ELECTRONEUTRALITY AND THE SIGN OF THE CATION TRANSFERENCE NUMBER

In a binary electrolyte the second law requires a positive conductivity and a positive salt diffusivity, and it sets no bound on the cation transference number t₊. A negative t₊ is then equivalent to a negative Stefan-Maxwell coefficient D₀₋ between solvent and anion. The equivalence uses local electroneutrality. This page finds the step that uses it, derives the first correction for a small net charge, and evaluates the correction for a model of LiFSI in a perfluoropolyether.

1. PREMISES AND CONVENTIONS

The electrolyte has one solvent (index 0), one cation (+) and one anion (−), with charge numbers z₊ > 0 and z₋ < 0. A formula unit of salt gives ν₊ cations and ν₋ anions, with z₊ν₊ + z₋ν₋ = 0 and ν = ν₊ + ν₋. All concentrations are positive, and c_T is their sum.

Temperature is uniform. Inertia, viscous stress and magnetic fields are left out. The permittivity ε is a constant, independent of composition and pressure. All fluxes and gradients point along x, so vectors are written as signed numbers.

μᵢ is the electrochemical potential of species i, and vᵢ is its velocity. The Stefan-Maxwell equations are

  cᵢ∇μᵢ = Σⱼ Kᵢⱼ(vⱼ − vᵢ),  Kᵢⱼ = Kⱼᵢ = RT cᵢcⱼ/(c_T Dᵢⱼ).

Since concentrations are positive, Dᵢⱼ and Kᵢⱼ have the same sign.

The transference number t₊ is the fraction of the current carried by cations, measured relative to the solvent, when composition is uniform.

2. THE SECOND LAW, BEFORE ANY USE OF NEUTRALITY

With u₊ = v₊ − v₀ and u₋ = v₋ − v₀ the two ion equations read

  (1)  −c₊∇μ₊ = (K₊₋ + K₀₊)u₊ − K₊₋u₋
  (2)  −c₋∇μ₋ = −K₊₋u₊ + (K₊₋ + K₀₋)u₋

Adding the Stefan-Maxwell equations of all three species gives Σ cᵢ∇μᵢ = 0. The dissipation Tσ = −Σ cᵢvᵢ∇μᵢ therefore stays the same when v₀ is subtracted from every velocity, and (1) and (2) turn it into

  Tσ = K₊₋(u₊ − u₋)² + K₀₊u₊² + K₀₋u₋².

Define the sum S and the determinant Δ of the friction matrix in (1) and (2):

  S = K₀₊ + K₀₋
  Δ = K₊₋S + K₀₊K₀₋

Completing the square gives

  (3)  Tσ = S w² + (Δ/S)(u₊ − u₋)²,  w = (K₀₊u₊ + K₀₋u₋)/S.

The second law, in the form Tσ > 0 for every relative motion, is thus equivalent to S > 0 and Δ > 0. One of K₀₊ and K₀₋ may be negative. No step so far has used electroneutrality.

3. WHERE ELECTRONEUTRALITY ENTERS

Now impose z₊c₊ + z₋c₋ = 0, so that c₊ = ν₊c and c₋ = ν₋c, and write q = z₊c₊.

First use: the current density becomes i = Fq(u₊ − u₋), which depends on the difference of the ion velocities alone.

Second use: the sum of (1) and (2) becomes −c∇μₑ = S w, where μₑ = ν₊μ₊ + ν₋μ₋ is the chemical potential of the salt.

The two squares in (3) are therefore the squares of the current and of the salt gradient:

  (4)  Tσ = i²/κ + [Dₛ c_T c/(νRT c₀)] (∇μₑ)²

  κ = F²q²S/Δ,  Dₛ = νRT c₀c/(c_T S).

S > 0 and Δ > 0 are the same conditions as Dₛ > 0 and κ > 0.

Third use: at uniform composition in a field E, the left sides of (1) and (2) are +FqE and −FqE. The forces on the two ion species are equal and opposite. Solving the pair gives

  u₊ = K₀₋FqE/Δ,  u₋ = −K₀₊FqE/Δ.

The coefficient K₊₋ has cancelled from both numerators, and

  (5)  t₊ = K₀₋/S.

Inserting K₀₋ = t₊S and K₀₊ = (1 − t₊)S into the definitions of the Stefan-Maxwell coefficients gives

  D₀₋ = z₊Dₛ/[(z₊ − z₋)t₊]
  D₀₊ = −z₋Dₛ/[(z₊ − z₋)(1 − t₊)].

For any nonzero t₊, a positive Dₛ makes the sign of D₀₋ equal to the sign of t₊. For any real t₊, and any positive κ and Dₛ, there is a set of friction coefficients that produces them: S and Δ follow from Dₛ and κ, K₀₋ and K₀₊ follow from t₊, and K₊₋ = Δ/S − t₊(1 − t₊)S. Hence the second law does not bound t₊.

The sign rule rests on the third use. If the two forces do not balance, K₊₋ survives in u₊, and the sign of K₀₋ no longer settles the sign of t₊.

4. THE SAME CALCULATION WITH A NET CHARGE

Keep q = z₊c₊ and let the anions fall short by a fraction δ:

  z₋c₋ = −q(1 − δ),  charge density ρ = Fqδ.

A positive δ is an excess of cations. A negative δ is an excess of anions.

The field now pulls on the liquid as a whole. With constant ε the electric force per volume is ρE, and the force balance is ∇p = ρE. This pressure gradient belongs in the driving forces, since it is of the same order in δ as the charge itself. With partial molar volumes Vᵢ, all taken as positive, uniform composition gives

  ∇μᵢ = −zᵢFE + VᵢρE.

In terms of the volume fractions φᵢ = cᵢVᵢ, which add up to 1, the forces are

  −c₊∇μ₊ = FqE(1 − φ₊δ)
  −c₋∇μ₋ = −FqE[1 − (1 − φ₋)δ]
  −c₀∇μ₀ = −FqE φ₀δ

They sum to zero, as the Stefan-Maxwell equations require. Solving (1) and (2) with these forces gives

  u₊ = A₊FqE/Δ,  A₊ = K₀₋(1 − φ₊δ) + φ₀δK₊₋
  u₋ = −A₋FqE/Δ,  A₋ = K₀₊[1 − (1 − φ₋)δ] − φ₀δK₊₋

  (6)  t₊ = A₊/[A₊ + (1 − δ)A₋].

The new term φ₀δK₊₋ gives both ions the same extra velocity φ₀δK₊₋FqE/Δ. If K₊₋ grows while the other coefficients stay fixed, both u₊ and u₋ tend to φ₀ρE/S. The ions are then locked together and drift as one charged body against the friction of the solvent.

5. THE FIRST CORRECTION

Let τ = K₀₋/S, which is the value that (5) would assign. Keep κ = F²q²S/Δ and Dₛ = νRT c₀c/(c_T S), with c = c₊/ν₊, as definitions. At δ = 0 they are the conductivity and the salt diffusivity of section 3. Define the pure number

  Λ = Δ/S² = F²q²Dₛc_T/(νRT κ c₀c).

It is positive by the second law, and K₊₋/S = Λ − τ(1 − τ). Expanding (6) to first order in δ gives

  (7)  t₊ = τ + δ[φ₀Λ + τ(1 − τ)] + O(δ²).

The volumes of the separate ions have dropped out, and the solvent volume fraction remains.

At τ = 0 the correction is δφ₀Λ, which has the sign of δ. With κ and Dₛ held fixed, t₊ therefore changes sign at

  τ = −φ₀Λδ + O(δ²)

instead of at τ = 0. For a small positive δ there is a window of τ just below zero in which D₀₋ is negative and t₊ is positive. For a small negative δ the window lies just above zero, and there D₀₋ is positive while t₊ is negative.

The second-law conditions S > 0 and Δ > 0 are untouched, because section 2 did not use neutrality.

For τ < 0, setting A₊ = 0 in the full expression gives the cation excess at which the cations stop drifting against the field:

  (8)  δ* = −τ/[φ₀(Λ − τ(1 − τ)) − φ₊τ].

Since φ₀ and φ₊ are positive, both terms of the denominator are positive when τ < 0, so δ* is positive.

6. SIZE IN THE BULK OF A MODEL LiFSI ELECTROLYTE

The model treats LiFSI as fully dissociated into Li⁺ and FSI⁻, so z₊ = 1, z₋ = −1 and q = c, and it treats the perfluoropolyether as a single solvent. Every value in this list is an assumed parameter of the model:

  temperature T: 330 K
  salt concentration c: 1000 mol/m³
  solvent concentration c₀: 1800 mol/m³
  conductivity κ: 0.002 S/m
  salt diffusivity Dₛ: 10⁻¹¹ m²/s
  neutral transference number τ: −0.2
  volume fractions φ₊ and φ₋: 0.02 and 0.08
  relative permittivity: 8
  electrolyte thickness L: 0.05 mm
  voltage U across the electrolyte: 0.1 V

The Stefan-Maxwell coefficients that follow at δ = 0 are

  D₀₋ = −2.50 × 10⁻¹¹ m²/s
  D₀₊ = 4.17 × 10⁻¹² m²/s
  D₊₋ = 1.53 × 10⁻¹³ m²/s

The friction matrix of (1) and (2), divided by S, has the eigenvalues 0.487 and 36.8. Both are positive, so the model obeys the second law with a negative D₀₋.

The charge follows from Gauss's law, ε dE/dx = ρ. As a further assumption, let the field rise linearly from one half of U/L at one face to three halves of U/L at the other. Its integral over the thickness is U, and its slope is U/L². The cation excess is then

  δ = εU/(L²Fc) = 2.94 × 10⁻¹¹.

The amplifying factor is

  Λ = F²cDₛc_T/(2RT κ c₀) = 17.9,

and (7) shifts the transference number by

  t₊ − τ = 4.66 × 10⁻¹⁰.

Relative to the magnitude of τ this is 2.33 × 10⁻⁹. In the bulk of the model cell t₊ stays negative, and the sign rule holds.

The leading part of the shift can be rearranged so that its size can be read off:

  φ₀Λδ = φ₀ · (c_T/2c₀) · (FU/RT) · (ε/κ)/(L²/Dₛ).

The last factor is a ratio of two times. The charge relaxation time ε/κ is 3.54 × 10⁻⁸ s, and the diffusion time L²/Dₛ is 250 s. The explicit c in Λ cancels the one in δ.

The same product is the width of the window in which the sign rule fails. With κ and Dₛ as listed, τ would have to lie between −4.73 × 10⁻¹⁰ and 0. Since D₀₋ = Dₛ/(2τ) to leading order, this corresponds to a negative D₀₋ of magnitude above 0.0106 m²/s. D₀₋ changes sign through infinity, because it is K₀₋ that passes through zero.

7. SIZE IN A CHARGED LAYER AT AN ELECTRODE

For the model's τ, equation (8) gives the cation excess that reverses the cation drift:

  δ* = 0.0122.

This is 4.17 × 10⁸ times the bulk excess found above. Since δ = εU/(L²Fc) grows as 1/L², the same voltage and field shape would reach δ* at a thickness of 2.45 nm.

Now consider a layer next to a negative electrode. Assume that the electrode's surface charge has magnitude Q = 0.01 C/m², and that an excess of cations balances it within a thickness w = 1 nm. Assume also that c₊ in the layer equals the bulk c, that the volume fractions and the ratios K₀₋/S and K₊₋/S keep their bulk values, and that the local laws of section 1 apply. The mean cation excess is

  δ = Q/(Fcw) = 0.104.

It is larger than δ*. Here the full expression (6) is used in place of the expansion, and it gives

  t₊ = 1.57.

The transference number is positive although D₀₋ is negative, so the sign rule fails in this layer. The value exceeds 1 because A₋ has become negative: the anions are dragged along the field together with the cations, and their current opposes the total.

The transference number t₊ is plotted against the cation excess δ, from the full expression (6) and from the first-order expansion (7), with τ = −0.2, K₊₋/S = 18.1, φ₊ = 0.02 and φ₋ = 0.08 held fixed. The full curve starts at τ, crosses zero at δ* and exceeds 1 at the mean excess of the charged layer. The expansion runs slightly below it and gives 1.45 in the layer instead of 1.57.

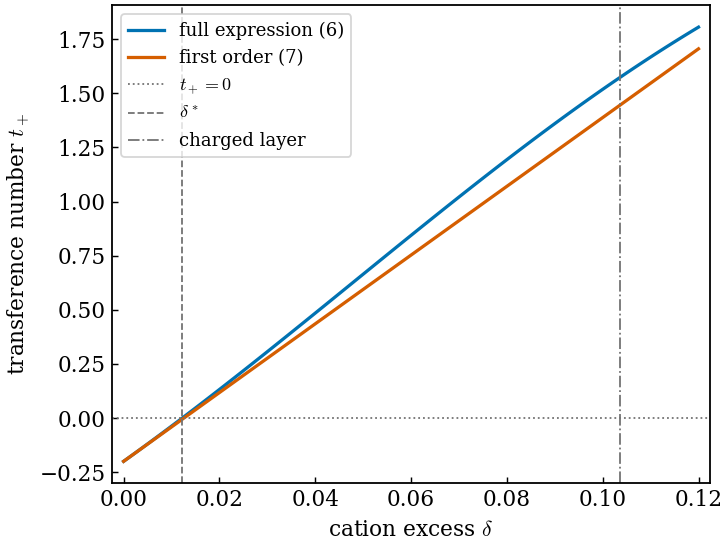

8. WHAT TO CARRY AWAY

The bounds S > 0 and Δ > 0 hold with or without a net charge. Electroneutrality is what removes K₊₋ from t₊ and ties the sign of t₊ to the sign of D₀₋.

To test the sign rule on another 1:1 electrolyte under the premises of section 1, compute δ from the field profile and Λ from κ, Dₛ and the concentrations. If |δ|[φ₀Λ + |τ(1 − τ)|] is much smaller than |τ| and |δ| is small enough for the first-order expansion (7), then t₊ and D₀₋ have the same sign. If the charge is too large for the expansion, insert the friction coefficients in (6).